**Beside "a film is condensed": the premises.** A silicon-germanium film of thickness $H_i$ and atomic germanium fraction $x_i$, with $0<x_i<1$, lies under a mask window of area $A$. Oxidation through the window thins it to $H_f$ and raises its germanium fraction to $x_f$. The premises are:

1. No atom crosses the side faces or the lower face of the film column below the window, in either direction. The oxide covers the same area $A$.
2. Oxidation takes silicon from the film and turns it into an oxide that stays in place. No germanium enters the oxide or is lost.
3. Every atom of the film occupies the same volume $\Omega$, whichever element it is and whatever the composition. The oxide occupies a volume $\Omega_{ox}$ per silicon atom it contains.

The oxide thickness $X>0$ counts the oxide grown in this step. The fraction $x_f$ is the mean over the thickness, so no assumption about diffusion inside the film is needed. The word "local" enters through premise 1: it turns the window into a one-dimensional problem.

**Beside "the consumed thickness is $X/r$".** Let $n$ silicon atoms be oxidised. They fill the oxide volume $AX=n\Omega_{ox}$, and they leave behind a loss of film volume $A(H_i-H_f)=n\Omega$. Division removes $n$ and $A$:

$$\frac{X}{H_i-H_f}=\frac{\Omega_{ox}}{\Omega}\equiv r .$$

Thus $r$ is the oxide thickness grown per unit of film thickness consumed, and

$$H_f=H_i-\frac{X}{r}.$$

The germanium fraction does not appear here, because premise 3 gives a removed silicon atom the same volume in a dilute alloy as in a concentrated one.

**Beside "germanium is conserved".** The film holds $AH_i/\Omega$ atoms at the start, of which $x_iAH_i/\Omega$ are germanium. At the end it holds $AH_f/\Omega$ atoms, of which $x_fAH_f/\Omega$ are germanium. By premises 1 and 2 the two germanium numbers are equal, so $x_iH_i=x_fH_f$ and

$$x_f=\frac{x_iH_i}{H_f}=\frac{x_iH_i}{H_i-X/r}.$$

It is useful to name the concentration factor

$$K\equiv\frac{x_f}{x_i}=\frac{H_i}{H_f}>1 .$$

**Beside the denominator: how far may it fall?** The formula for $x_f$ grows without limit as $H_f\to0$, but an atomic fraction cannot exceed one. The condition $x_f\le1$ reads

$$H_f\ge x_iH_i,\qquad\text{or}\qquad X\le r(1-x_i)H_i .$$

At equality all the silicon has been oxidised and a germanium film of thickness $x_iH_i$ remains. A given starting film therefore never reaches $H_f=0$ under these premises. This bound will decide what "diverges" can mean below.

**Beside "an oxide error $dX$".** Hold $x_i$, $H_i$ and $r$ fixed. In $\ln x_f=\ln x_i+\ln H_i-\ln H_f$ the last term alone varies, and $dH_f=-dX/r$. Hence

$$\boxed{\;\frac{dx_f}{x_f}=-\frac{dH_f}{H_f}=\frac{dX}{r\,H_f}\;}$$

The sign is positive: surplus oxide has consumed surplus silicon, and the same germanium is left in a thinner film. The thickness in the denominator is the final one, since the surplus $dX/r$ is removed from what remains at the end.

**Beside "an initial thickness error $dH_i$".** Now hold $x_i$, $X$ and $r$ fixed. The initial thickness enters twice. It changes the amount of germanium, through $\ln H_i$, and it changes the final thickness, through $dH_f=dH_i$. Therefore

$$\boxed{\;\frac{dx_f}{x_f}=\frac{dH_i}{H_i}-\frac{dH_i}{H_f}=-\,dH_i\left(\frac1{H_f}-\frac1{H_i}\right)\;}$$

Since $H_f<H_i$, the bracket is positive, and a film that starts too thick ends too poor in germanium. The two contributions have opposite signs. The extra slice brings germanium with it, but at the fraction $x_i$, and after a fixed oxidation it dilutes a film whose intended fraction is the larger $x_f$.

**Beside "at fixed $X$": the words carry the sign.** A thickness error has no definite effect until the fixed quantities are named. Three cases follow from the same balance.

| Held fixed | Expression to vary | $dx_f/x_f$ |
|---|---|---|
| $X$ and $x_i$ | $x_iH_i/(H_i-X/r)$ | $-dH_i\,(1/H_f-1/H_i)$ |
| $X$ and the germanium content $Q=x_iH_i$ | $Q/(H_i-X/r)$ | $-dH_i/H_f$ |
| $H_f$ and $x_i$ | $x_iH_i/H_f$ | $+dH_i/H_i$ |

The second row describes a surplus made of silicon alone. The third describes an oxidation stopped at a prescribed final thickness, for which $X$ adjusts itself to the surplus. There the dilution term disappears and the sign is reversed. The boxed thickness result belongs to the first row.

**Beside "amplification": compare relative errors.** The boxed coefficients have the dimension of an inverse length, so by themselves they do not say whether an error is enlarged. Insert $X/r=H_i-H_f$:

$$\frac{X}{x_f}\frac{\partial x_f}{\partial X}=\frac{X}{rH_f}=\frac{H_i-H_f}{H_f}=K-1,$$

$$\frac{H_i}{x_f}\frac{\partial x_f}{\partial H_i}=1-\frac{H_i}{H_f}=-(K-1).$$

To first order, a relative error in either thickness appears in $x_f$ multiplied by $K-1$ in magnitude. It is enlarged for $K>2$, passed on at equal size for $K=2$, and reduced for $1<K<2$. In terms of thickness, enlargement begins when less than half of the initial film remains.

The two factors are equal and opposite for a reason. If $H_i$ and $X$ are both multiplied by $s>0$, then

$$\frac{x_i\,sH_i}{sH_i-sX/r}=\frac{x_iH_i}{H_i-X/r},$$

so $x_f$ is unchanged, and the two relative sensitivities must sum to zero. This also supplies a correction. A film found to be too thick by $\delta H$ before oxidation reaches its intended composition if the oxide target is changed from $X$ to $X(1+\delta H/H_i)$. No small-error assumption enters this correction.

**Beside "as the film becomes thin": two different limits.** First, let one given film be oxidised further and further. Both coefficients rise as $H_f$ falls, but the fall ends at $H_f=x_iH_i$. There they take the values

$$\frac1{r\,x_iH_i}\qquad\text{and}\qquad\frac1{x_iH_i}-\frac1{H_i}=\frac{1-x_i}{x_iH_i}.$$

Both are finite. For a given starting film the sensitivity grows towards the endpoint and does not diverge.

Second, compare films of different thickness that are all taken from the same $x_i$ to the same $x_f$. Now $K$ is fixed and $H_i=KH_f$, so the magnitudes of the coefficients are

$$\frac1{rH_f}\qquad\text{and}\qquad\frac{K-1}{K\,H_f}.$$

Both grow without bound as $H_f\to0$ in this continuum model. It is in this sense, at fixed compositions, that the sensitivity to an absolute thickness error diverges. Equivalently, if $|dx_f/x_f|$ may not exceed a tolerance $\tau$, each error acting alone must satisfy, to first order,

$$|dX|\le\tau\,rH_f,\qquad |dH_i|\le\tau\,\frac{K}{K-1}H_f ,$$

and both allowances shrink in proportion to the final thickness.

**Beside the differentials: errors of finite size.** The balance can be evaluated without linearisation. Replace $X$ by $X+\delta X$ and set $u=\delta X/(rH_f)$. The final thickness becomes $H_f(1-u)$, while the germanium content is unchanged, so

$$\frac{\Delta x_f}{x_f}=\frac1{1-u}-1=\frac{u}{1-u}.$$

For $0<u<1$ this is larger than the first-order value $u$. The disturbed fraction $x_f/(1-u)$ must not exceed one, which requires $u\le1-x_f$.

Next replace $H_i$ by $H_i+\delta H$ at fixed $X$. The germanium content is multiplied by $1+\delta H/H_i$ and the final thickness by $1+\delta H/H_f$. Hence

$$\frac{\Delta x_f}{x_f}=\frac{1+\delta H/H_i}{1+\delta H/H_f}-1=-\frac{\delta H\,(1/H_f-1/H_i)}{1+\delta H/H_f}.$$

The numerator is the boxed result. For $\delta H>0$ the denominator exceeds one and reduces the effect. For $-H_f<\delta H<0$ it lies between zero and one and enlarges the effect. Here too the disturbed fraction must stay at or below one.

**Beside "the same volume $\Omega$": what changes if the volumes differ.** Replace premise 3 by additive volumes: a silicon atom contributes $\Omega_{Si}$ to the film, a germanium atom $\rho\,\Omega_{Si}$, with $\rho$ constant. The removed atoms are silicon, so $H_f=H_i-X/r$ survives with $r=\Omega_{ox}/\Omega_{Si}$. What is now conserved is the total volume of the germanium atoms, so the volume fraction $\varphi$ takes the place of $x$:

$$\varphi_f=\frac{\varphi_iH_i}{H_i-X/r}.$$

Both boxed results hold for $d\varphi_f/\varphi_f$. To return to the atomic fraction, divide each volume share by the volume per atom. The numbers of germanium and silicon atoms are then in the ratio $\varphi/\rho$ to $1-\varphi$, and

$$x=\frac{\varphi}{\varphi+\rho(1-\varphi)}.$$

Differentiation of $\ln x$ gives

$$\frac{dx}{x}=\frac{d\varphi}{\varphi}-\frac{(1-\rho)\,d\varphi}{\varphi+\rho(1-\varphi)}=\frac{\rho}{\varphi+\rho(1-\varphi)}\,\frac{d\varphi}{\varphi}.$$

Each relative error in $x_f$ is thus the boxed expression times this last factor, taken at $\varphi_f$. For $\rho=1$ the factor is one and the original result returns. For $\rho>1$ and $\varphi_f>0$ the denominator is smaller than $\rho$, and the factor exceeds one.

**Beside the result: one numerical illustration.** A model film is condensed locally from 12 nm to 6 nm under the original three premises. The initial germanium fraction is assumed to be 0.25, and the thickness ratio is assumed to be $r=$ 2.2. The oxide error and the initial thickness error are assumed to be 0.5 nm and 0.3 nm in magnitude. The results below are those of this model.

The required oxide thickness is $X=r(H_i-H_f)=$ 13.2 nm, and the intended final fraction is $x_f=x_iH_i/H_f=$ 0.500. The lower limit of the thickness, $x_iH_i=$ 3 nm, lies below the chosen endpoint, so silicon remains in the film.

| Error acting alone | First order, % | Without linearisation, % |
|---|---|---|
| Oxide too thick | 3.79 | 3.94 |
| Initial film too thick, $X$ fixed | −2.50 | −2.38 |

These are relative changes of $x_f$. Since $K=2$ here, the factor $K-1$ equals one: to first order, each relative thickness error is passed on at equal magnitude. This endpoint is the boundary at which enlargement of relative errors begins.

How do the two composition errors grow if the same film is oxidised to a different final thickness? The figure shows the first-order changes of $x_f$ for an oxide surplus of 0.5 nm and an initial thickness surplus of 0.3 nm, each acting alone, with $H_i=$ 12 nm, $x_i=$ 0.25 and $r=$ 2.2 held fixed. The changes have opposite signs and both grow in magnitude as the film thins, but they remain finite down to the germanium limit at 3 nm, where the plot begins.

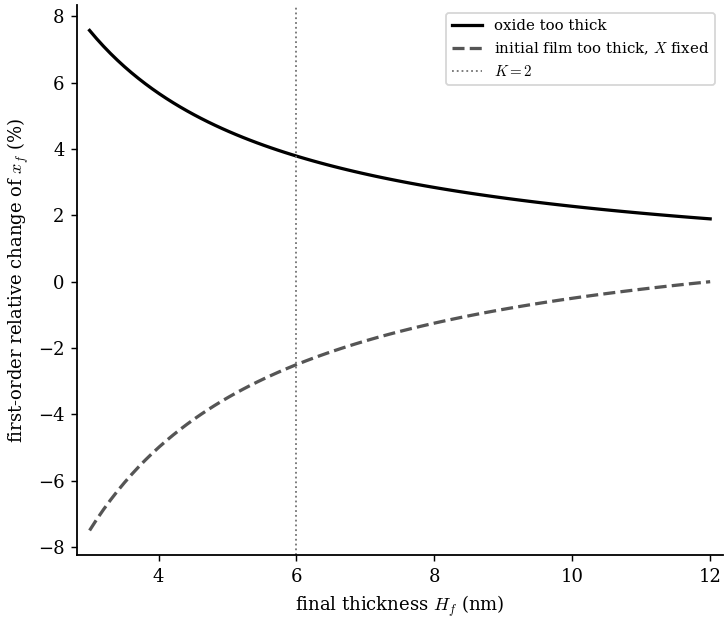

For both errors together, note that $x_f$ rises with $X$ and falls with $H_i$. Its extremes over the assumed error ranges therefore lie at opposite corners. A film that is too thin under an oxide that is too thick gives 0.534, and a film that is too thick under an oxide that is too thin gives 0.471. If the surplus of 0.3 nm is known before oxidation, raising the oxide target by $X\,\delta H/H_i=$ 0.330 nm restores the intended fraction of 0.500.